**Low-temperature subgap conductivity, and the gap and kinetic fraction of a TiN resonator**

**Conventions**

The complex conductivity is σ = σ₁ − iσ₂ for time dependence exp(+iωt), and σₙ is the normal-state value. Δ is the gap at temperature T, Δ₀ its value as T → 0, and x = ħω/2kT. I₀, K₀ and K₁ are modified Bessel functions. The film obeys the Mattis–Bardeen relations with an isotropic weak-coupling BCS gap and thermal occupation. Its current density is uniform across the thickness d. The kinetic fraction α is the kinetic share of the total inductance as T → 0.

**Result**

For ħω ≪ Δ and kT ≪ Δ, to leading order,

σ₁/σₙ = (4Δ/ħω) exp(−Δ/kT) sinh(x) K₀(x)

σ₂/σₙ = (πΔ/ħω) [1 − 2 exp(−Δ/kT) exp(−x) I₀(x)]

The resonator's loss and frequency shift follow from

1/Q = α σ₁/σ₂,  δf/f = (α/2) δσ₂/σ₂,

where δ denotes the change from T → 0, with δσ₂ taken at fixed ω. To first order in exp(−Δ₀/kT),

1/Q = (4α/π) exp(−Δ₀/kT) S C,  S = sinh(x) K₀(x)

−δf/f = (α/2) exp(−Δ₀/kT) G,  G = s + 2 exp(−x) I₀(x),  s = √(2πkT/Δ₀)

The leading limit has C = 1. The next order in kT/Δ₀ gives C = 1 + (kT/2Δ₀) x K₁(x)/K₀(x).

**Inverse problem**

A model TiN resonator has Tc = 4.5 K and resonates at 4 GHz. The following readings are made for this exercise and rounded as data are; the losses are the thermal part alone.

- T₁ = 0.6 K: 1/Q₁ = 6.66 × 10⁻⁷
- T₂ = 0.9 K: 1/Q₂ = 4.38 × 10⁻⁵
- T₂ = 0.9 K: −δf/f = 1.75 × 10⁻⁴

Each reading has an independent relative standard error r = 1%; temperatures, frequency and Tc are taken as exact. Find Δ₀ and α from the losses, and test them with the shift.

**Inversion and error formulas**

With Lᵢ = ln[1/(Qᵢ Sᵢ Cᵢ)],

Δ₀ = k T₁T₂ (L₂ − L₁)/(T₂ − T₁)

ln(4α/π) = (T₂L₂ − T₁L₁)/(T₂ − T₁)

The standard errors, with C held fixed, are

σ(Δ₀) = √2 r k T₁T₂/(T₂ − T₁)

σ(ln α) = r √(T₁² + T₂²)/(T₂ − T₁)

and the correlation coefficient of the two errors is (T₁ + T₂)/√[2(T₁² + T₂²)].

**Proof of the conductivities**

Let n(E) be the Fermi function. For ħω < 2Δ the Mattis–Bardeen relations are

σ₁/σₙ = (2/ħω) ∫ from Δ to ∞ of [n(E) − n(E+ħω)] M dE

σ₂/σₙ = (1/ħω) ∫ from Δ−ħω to Δ of [1 − 2n(E+ħω)] M dE

M = [E(E+ħω) + Δ²] / √(|E² − Δ²| [(E+ħω)² − Δ²])

Near the gap edge, the part of M without the edge singularities is

[E(E+ħω) + Δ²]/√[(E+Δ)(E+ħω+Δ)] = Δ[1 + (E − Δ + ħω/2)/(2Δ) + …].

For σ₁, put E = Δ + ε. Since kT ≪ Δ, the occupation difference is exp(−Δ/kT) exp(−ε/kT)[1 − exp(−2x)]. The substitution ε + ħω/2 = (ħω/2) cosh θ gives

∫ from 0 to ∞ of exp(−ε/kT)/√[ε(ε+ħω)] dε = exp(x) K₀(x).

Because exp(x)[1 − exp(−2x)] = 2 sinh(x), the stated σ₁ follows. The same substitution turns the weight ε + ħω/2 into xkT cosh θ, whose integral is xkT exp(x) K₁(x). Division by 2Δ and by the leading integral gives C − 1.

For σ₂, put E + ħω = Δ + u with 0 < u < ħω. The leading integrand is Δ[1 − 2 exp(−Δ/kT) exp(−u/kT)]/√[u(ħω−u)]. With u = (ħω/2)(1 − cos φ), the first term integrates to πΔ and the thermal term to −2πΔ exp(−Δ/kT) exp(−x) I₀(x). At T = 0 the next term of the expansion is proportional to u − ħω/2 and integrates to zero by symmetry, so C needs no first-order contribution from σ₂.

**Proof of the resonator relations**

The sheet impedance is 1/(σd) = (σ₁ + iσ₂)/(|σ|²d), so the ratio of film resistance to kinetic reactance is σ₁/σ₂. Dividing the resistance by the total inductive reactance multiplies this ratio by α, which gives 1/Q. For σ₁ ≪ σ₂ the kinetic inductance is proportional to 1/(ωσ₂), and f varies as the inverse square root of the total inductance. Hence δf/f = (α/2) δσ₂/σ₂.

The gap's own change comes from the weak-coupling gap equation, with E = √(ξ² + Δ²):

ln(Δ₀/Δ) = 2 ∫ from 0 to ∞ of n(E)/E dξ.

At low temperature E ≈ Δ + ξ²/2Δ in the exponent, and the Gaussian integral gives δΔ/Δ₀ = −s exp(−Δ₀/kT). Adding the thermal term of σ₂ yields G.

**Proof of the inversion and its errors**

The loss formula reads Lᵢ = ln(4α/π) − Δ₀/kTᵢ. Subtracting the two equations gives Δ₀; multiplying each by Tᵢ before subtracting gives α. Both results are linear in L₁ and L₂, whose errors are independent and equal to r. Adding squared contributions gives the two variances. The covariance of Δ₀ and ln α is r²k T₁T₂(T₁ + T₂)/(T₂ − T₁)², and division by both standard errors gives the correlation.

**Solution**

The data give x₁ = 0.160 and x₂ = 0.107. Setting C = 1 first yields Δ₀ = 0.6841 meV and α = 0.923. At this gap, C₁ = 1.0186 and C₂ = 1.0236. Repeating the inversion with these factors gives

Δ₀ = 0.6834 ± 0.0022 meV

α = 0.893 ± 0.032

with correlation 0.981. At T₂ the expansion parameters are kT₂/Δ₀ = 0.113 and ħω/Δ₀ = 0.0242. Inserted into the unexpanded integrals, the inferred parameters return both losses to within half a standard error.

The gap ratio is Δ₀/kTc = 1.762 ± 0.006. The weak-coupling BCS value π exp(−γ), with γ Euler's constant, is 1.764 and lies within this error.

**Test with the frequency shift**

Eliminating α through the loss at T₂ gives

−δf/f = (π/8) exp(L₂) G₂.

Define η = s₂/(2G₂) and κ = kT₁T₂/[Δ₀(T₂ − T₁)]. Since d ln G₂/d ln Δ₀ = −η, the error of this prediction is

δ ln(−δf/f) = (1 − κη) δL₂ + κη δL₁.

The predicted shift is −δf/f = 1.76 × 10⁻⁴ with relative standard error 0.96%. The reading differs from it by 0.46 combined standard errors, so the shift agrees with the parameters inferred from the losses.

On a logarithmic scale, both the loss and the size of the frequency shift fall almost linearly with 1/T. The curves are the formulas for 1/Q, with C included, and for −δf/f, at fixed Δ₀ = 0.6834 meV, α = 0.893 and f = 4 GHz; the points are the readings. The loss curve passes through the two readings that fixed Δ₀ and α, and the shift reading, which was not used to find them, falls on the other curve to within its error.

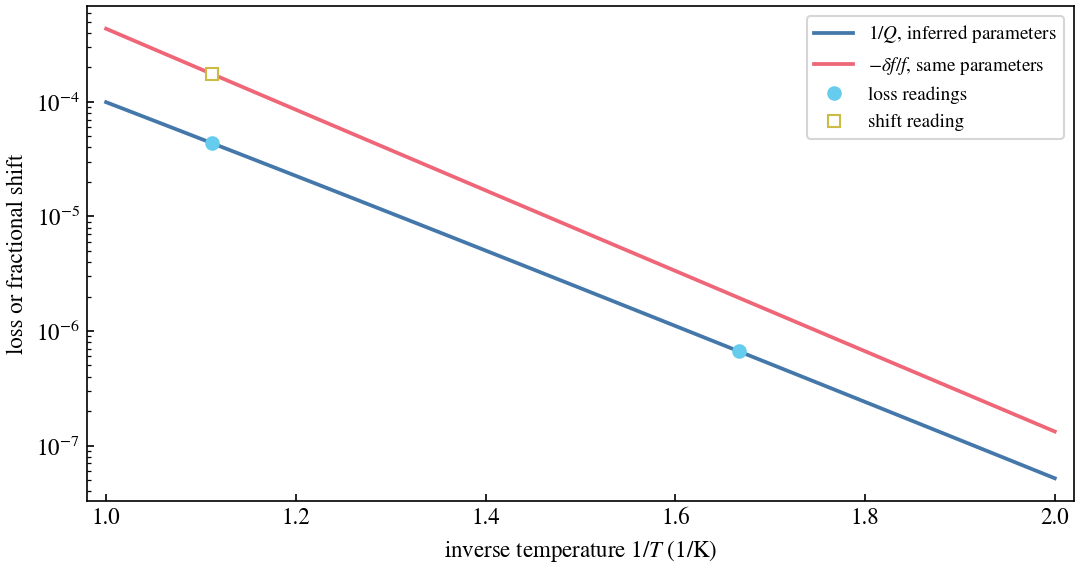

